# Thermal resistance of an isothermal-base cold plate

A cold plate takes heat from a base at one uniform temperature and passes it to a liquid that warms up along its path. Let $T_b$ be the base temperature, $T_{in}$ the liquid temperature at the inlet and $Q$ the total heat rate from base to liquid. The resistance referred to the inlet is

$$R=\frac{T_b-T_{in}}{Q}.$$

The derivation below gives

$$R=\frac{1}{C\left[1-\exp(-UA/C)\right]},\qquad C=\dot m c_p ,$$

where $\dot m$ is the mass flow rate, $c_p$ the specific heat of the liquid and $UA$ the total conductance between base and liquid. It follows that $R$ lies above $1/C$ for every finite $UA$.

## Premises and conventions

1. The state is steady, and the base has the same temperature $T_b$ at every station along the flow.
2. The liquid stays single-phase. Its specific enthalpy depends on temperature alone, with constant $c_p$. Changes of kinetic and potential energy are left out.
3. At each station $x$, from $x=0$ at the inlet to $x=L$ at the outlet, the stream has one bulk temperature $T(x)$. This is the flow-weighted mean, so that the enthalpy carried past $x$ per unit time is $C\,T(x)$ plus a constant. Parallel channels share the same $T(x)$.
4. Heat conduction along the flow within the liquid is left out, and the liquid exchanges heat with the base alone.
5. The heat passed to the liquid per unit length is $g(x)\,[T_b-T(x)]$. The local conductance per length $g(x)\ge 0$ is continuous and independent of temperature. It may vary along the path.

The total conductance is the integral of the local one:

$$UA=\int_0^L g(x)\,dx>0 .$$

If the wetted surface carries fins, $g$ includes their contribution, referred to the same difference $T_b-T(x)$. Heat rates count as positive from base to liquid. The ratio

$$N=\frac{UA}{C}$$

is dimensionless and is called the number of transfer units.

## Step 1: energy balance on a slice

Consider the liquid between $x$ and $x+dx$. By premises 2 and 3, the enthalpy flow leaving the slice exceeds that entering it by $C\,dT$. By premises 4 and 5, the heat entering from the base is $g(x)(T_b-T)\,dx$. In steady state the two are equal:

$$C\,\frac{dT}{dx}=g(x)\,\left[T_b-T(x)\right].$$

Introduce the local difference $\theta(x)=T_b-T(x)$. Since $T_b$ does not depend on $x$, $d\theta/dx=-dT/dx$, and therefore

$$\frac{d\theta}{dx}=-\frac{g(x)}{C}\,\theta(x).$$

This is where the uniform base temperature enters. If $T_b$ varied with $x$, its derivative would appear as an additional term.

## Step 2: the temperature difference along the path

Define the transfer units accumulated up to station $x$:

$$n(x)=\frac{1}{C}\int_0^x g(s)\,ds,\qquad n(0)=0,\qquad n(L)=N .$$

Then $dn/dx=g/C$. The product rule gives

$$\frac{d}{dx}\left[\theta\,e^{n}\right]=e^{n}\left(\frac{d\theta}{dx}+\frac{g}{C}\,\theta\right)=0 .$$

The product $\theta e^{n}$ is thus constant and equals its inlet value $\theta(0)=T_b-T_{in}$. Hence

$$T_b-T(x)=(T_b-T_{in})\,e^{-n(x)} .$$

At the outlet, where $T(L)=T_{out}$,

$$T_b-T_{out}=(T_b-T_{in})\,e^{-N}.$$

The distribution of $g$ along the path shapes the profile $T(x)$, but the outlet temperature depends on $g$ through its integral $UA$ alone.

## Step 3: total heat rate

Integrating the slice balance from inlet to outlet gives

$$Q=\int_0^L g(x)\,[T_b-T(x)]\,dx=C\,(T_{out}-T_{in}).$$

Write the liquid's temperature rise as the difference of two distances from the base temperature:

$$T_{out}-T_{in}=(T_b-T_{in})-(T_b-T_{out})=(T_b-T_{in})\left(1-e^{-N}\right).$$

The heat rate is therefore

$$Q=C\,(T_b-T_{in})\left(1-e^{-N}\right).$$

## Step 4: the resistance

For $T_b\ne T_{in}$, $Q$ is nonzero. Dividing $T_b-T_{in}$ by $Q$ gives

$$\boxed{R=\frac{1}{C\left(1-e^{-N}\right)}=\frac{1}{C\left[1-\exp(-UA/C)\right]}}$$

The temperature difference has cancelled, so $R$ is a property of the flow and the conductance and does not depend on the heat load.

## Step 5: the floor and a two-sided bracket

The base-to-inlet difference splits into the rise of the liquid and the difference left at the outlet:

$$T_b-T_{in}=(T_{out}-T_{in})+(T_b-T_{out}).$$

Dividing by $Q$ and using Steps 2 and 3,

$$R=\frac{1}{C}+\frac{1}{C\,(e^{N}-1)} .$$

The first term is the liquid's own temperature rise per watt. The second is the remaining outlet difference per watt. It is positive for every finite $N$ and tends to zero as $N\to\infty$. So $1/C$ is a floor that $R$ approaches but does not reach at finite $UA$.

A second lower bound follows from $1-e^{-N}<N$ for $N>0$, which gives $R>1/(CN)=1/UA$. An upper bound follows from $e^{N}-1>N$, which makes the second term above smaller than $1/(CN)=1/UA$. Together,

$$\max\left(\frac1C,\frac1{UA}\right)<R<\frac1C+\frac1{UA}.$$

The upper bound has a physical meaning. Take a comparison plate with uniform $g=UA/L$, with uniform heat input $Q/L$ per unit length, and with no conduction along its base. Its local base-to-liquid difference is

$$\frac{Q/L}{UA/L}=\frac{Q}{UA}$$

at every station, while its liquid warms by $Q/C$ from inlet to outlet. Its hottest point is at the outlet, and the resistance from that point to the inlet is

$$R_{peak}=\frac1C+\frac1{UA}.$$

For equal $C$ and $UA$, the isothermal base is therefore cooler than the hottest point of the uniformly heated plate.

Step 5 confines $R$ between two bounds, plotted here with $R$ itself against $N$, all multiplied by $C$ so that the curves hold for any heat capacity rate. The lower bound changes from $1/UA$ to the floor $1/C$ at $N=1$. At small $N$ the resistance runs about midway between the bounds, and at large $N$ it closes in on the floor faster than the upper bound does.

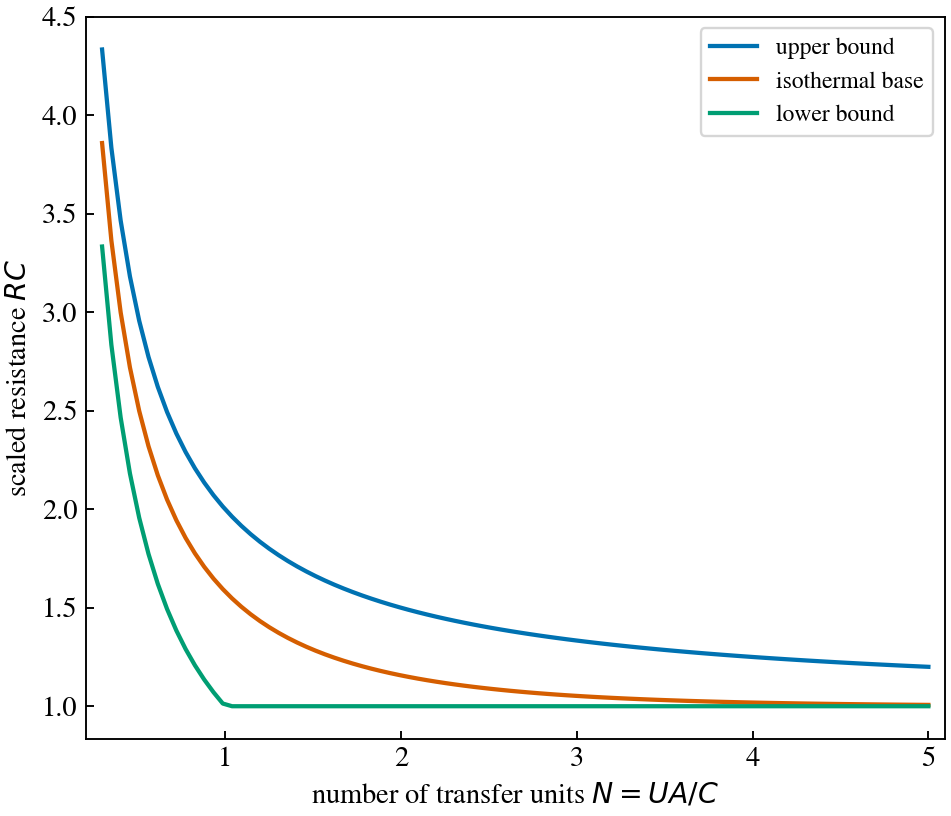

## Step 6: the error of an averaged liquid temperature

Suppose the liquid is represented by the mean of its inlet and outlet temperatures, and the heat rate is estimated from

$$Q=UA\left[T_b-\frac{T_{in}+T_{out}}{2}\right].$$

Inserting $T_{out}=T_{in}+Q/C$ and solving for $(T_b-T_{in})/Q$ gives the estimate

$$R_a=\frac{1}{UA}+\frac{1}{2C}.$$

To compare it with $R$, multiply numerator and denominator of $1/(1-e^{-N})$ by $e^{N/2}$:

$$\frac{1}{1-e^{-N}}=\frac{e^{N/2}}{2\sinh(N/2)}=\frac{1}{2}\left[1+\coth\frac N2\right].$$

Since $1/UA=1/(CN)$, the difference is

$$R-R_a=\frac{1}{2C}\left[\coth\frac N2-\frac2N\right].$$

For $y>0$, the function $y-\tanh y$ starts at zero and has derivative $\tanh^2 y>0$. Thus $\tanh y<y$ and $\coth y>1/y$. With $y=N/2$ this proves $R>R_a$: the averaged temperature underestimates the resistance for every $N>0$.

The size of the error at small $N$ follows from $\coth y=1/y+y/3+O(y^3)$:

$$R-R_a=\frac{N}{12\,C}+\frac{O(N^3)}{C}.$$

## Step 7: more conductance or more flow?

Measure the effect of each design quantity by the fractional fall of $R$ per fractional increase of that quantity:

$$S_U=-\frac{\partial\ln R}{\partial\ln(UA)}\bigg|_{C},\qquad S_C=-\frac{\partial\ln R}{\partial\ln C}\bigg|_{UA}.$$

Start from $\ln R=-\ln C-\ln(1-e^{-N})$. The last term has the derivative

$$\frac{d}{dN}\left[-\ln(1-e^{-N})\right]=-\frac{1}{e^{N}-1}.$$

At fixed $C$, $\partial N/\partial\ln(UA)=N$. At fixed $UA$, $\partial N/\partial\ln C=-N$. Hence

$$S_U=\frac{N}{e^{N}-1},\qquad S_C=1-\frac{N}{e^{N}-1}.$$

Because $e^N-1>N$, both quantities lie between 0 and 1, and they add up to 1. Raising either $UA$ or $C$ with the other fixed lowers $R$.

The balance shifts steadily with $N$, as the reciprocal shows:

$$\frac{1}{S_U}=\frac{e^N-1}{N}=\int_0^1 e^{Ns}\,ds .$$

The integrand increases with $N$ for every $s>0$, so $S_U$ decreases from 1 towards 0. The two effects are equal where $N/(e^N-1)=1/2$, that is, at $N=$ 1.256. Below this value a small fractional increase in conductance lowers $R$ more than the same fractional increase in flow. Above it the order is reversed. The comparison holds $UA$ fixed when $C$ changes.

## Step 8: sizing the conductance for a target

If $R$ and $C$ are specified, the boxed result can be solved for $UA$. Rearranging gives

$$e^{-UA/C}=1-\frac{1}{RC}.$$

For positive finite $UA$ the left side lies between 0 and 1, which requires $RC>1$. Taking the logarithm,

$$UA=C\,\ln\frac{RC}{RC-1}.$$

As $R$ falls towards $1/C$, the required $UA$ grows without bound. A target at or below $1/C$ calls for a larger heat capacity rate, since no finite conductance meets it.

## Numerical illustration: copper base and fluorinated dielectric liquid

Consider a model cold plate with a thick copper base, taken as isothermal according to premise 1. A fluorinated dielectric liquid enters at 300 K with a volume flow rate $\dot V$ of 30 cm³/s, and the base delivers 500 W. The model liquid has an assumed density $\rho$ of 1600 kg/m³ and an assumed specific heat of 1100 J/(kg K). The total conductance is an assumed 40 W/K. The results below belong to this model.

**Heat capacity rate and transfer units.** With $\dot m=\rho\dot V$,

$$C=\rho\dot V c_p .$$

This gives $C=$ 52.8 W/K and $N=UA/C=$ 0.7576.

**Resistance.** The boxed formula gives $R=$ 0.03565 K/W. Of this, the floor $1/C$ contributes 0.01894 K/W and the outlet difference contributes 0.01671 K/W.

**Temperatures.** Multiplying by the heat rate:

| Quantity | Value |
|---|---|
| Base above inlet, $T_b-T_{in}$ | 17.83 K |
| Liquid rise, $T_{out}-T_{in}$ | 9.47 K |
| Base above outlet, $T_b-T_{out}$ | 8.36 K |
| Base temperature $T_b$ | 317.83 K |
| Outlet temperature $T_{out}$ | 309.47 K |

The estimate $R_a$ from the averaged liquid temperature is 0.03447 K/W, below $R$ as Step 6 requires. In the uniformly heated comparison plate of Step 5, the hottest point would lie 21.97 K above the inlet.

**Choice of improvement.** Here $S_U=$ 0.669 and $S_C=$ 0.331, so a small fractional increase in conductance has the larger effect. Doubling one quantity at a time gives:

| Case | $C$ (W/K) | $UA$ (W/K) | $R$ (K/W) | Floor $1/C$ (K/W) |
|---|---|---|---|---|
| Starting design | 52.8 | 40 | 0.03565 | 0.01894 |
| Conductance doubled | 52.8 | 80 | 0.02427 | 0.01894 |
| Flow doubled, $UA$ fixed | 105.6 | 40 | 0.03003 | 0.009470 |

Doubling the conductance gives the lower resistance in this model. Doubling the flow lowers the floor itself.

**Meeting a target.** Let the base be allowed to rise 15 K above the inlet at the same heat rate and the original flow. The target resistance is 0.0300 K/W, for which $RC=$ 1.584. This exceeds 1, so the target can be met, and Step 8 gives a required conductance of 52.7 W/K. At this flow and heat rate, the base rise stays above 9.47 K however large the finite conductance is made.